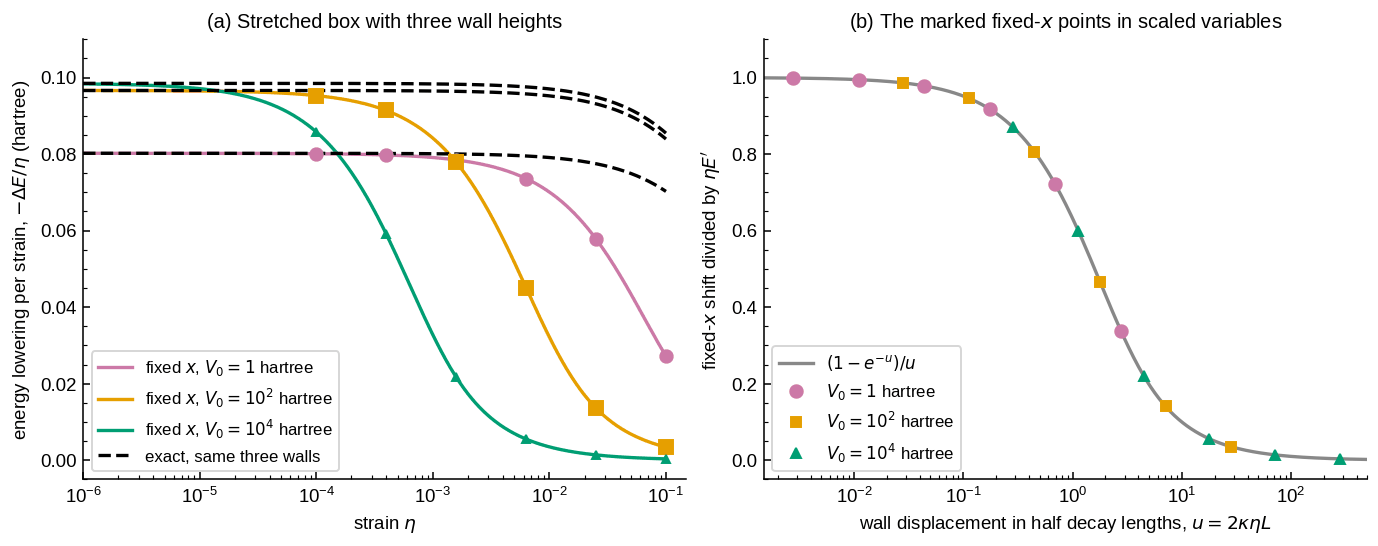

An electron sits in a one-dimensional box of length $L=10$ bohr. The left wall is infinitely high, the right one is a step of height $V_0$. Move the step outwards by $\eta L$, where $\eta$ is the strain, and the electron's energy falls. The dashed curves in panel (a) show the exact lowering divided by $\eta$. Where they run flat, the lowering is proportional to the strain.

The solid curves are an estimate. Keep the electron's old wavefunction and count only the potential energy it saves in the strip that the wall has vacated. On the left, each solid curve lies on its dashed partner. Follow them to the right and see which wall's curve drops away first.

What sets the strain at which the estimate fails? Find where the teal and the orange curves have fallen to half their left-hand height. The teal wall is 100 times higher, and its strain is 10 times smaller: the strain varies as $1/\sqrt{V_0}$. One length in the problem follows the same rule: the old wavefunction dies away inside the wall as $e^{-\kappa y}$, where $y$ is the depth, and for a high wall its decay length is $1/\kappa\approx1/\sqrt{2V_0}$ in atomic units.

Panel (b) therefore measures the wall's displacement against this length, using $u=2\kappa\eta L$. The 2 enters because probability is the wavefunction squared. The estimated shift is divided by $\eta E'$, where $E'$ is the slope of energy against strain at $\eta=0$. Now all three walls share one curve, $(1-e^{-u})/u$. This is the old probability density averaged over the strip, relative to its value at the old wall position. The true wavefunction spreads into the vacated strip; the old one keeps its short tail.

The curve also tells you how far you may go. It passes 0.9 near $u=0.2$, a displacement of a tenth of a decay length. For $V_0=10^4$ hartree, $1/\kappa$ is 0.007 bohr, so the strain may reach only about $7\times10^{-5}$. For this estimate to hold, the wall must move by much less than the decay length.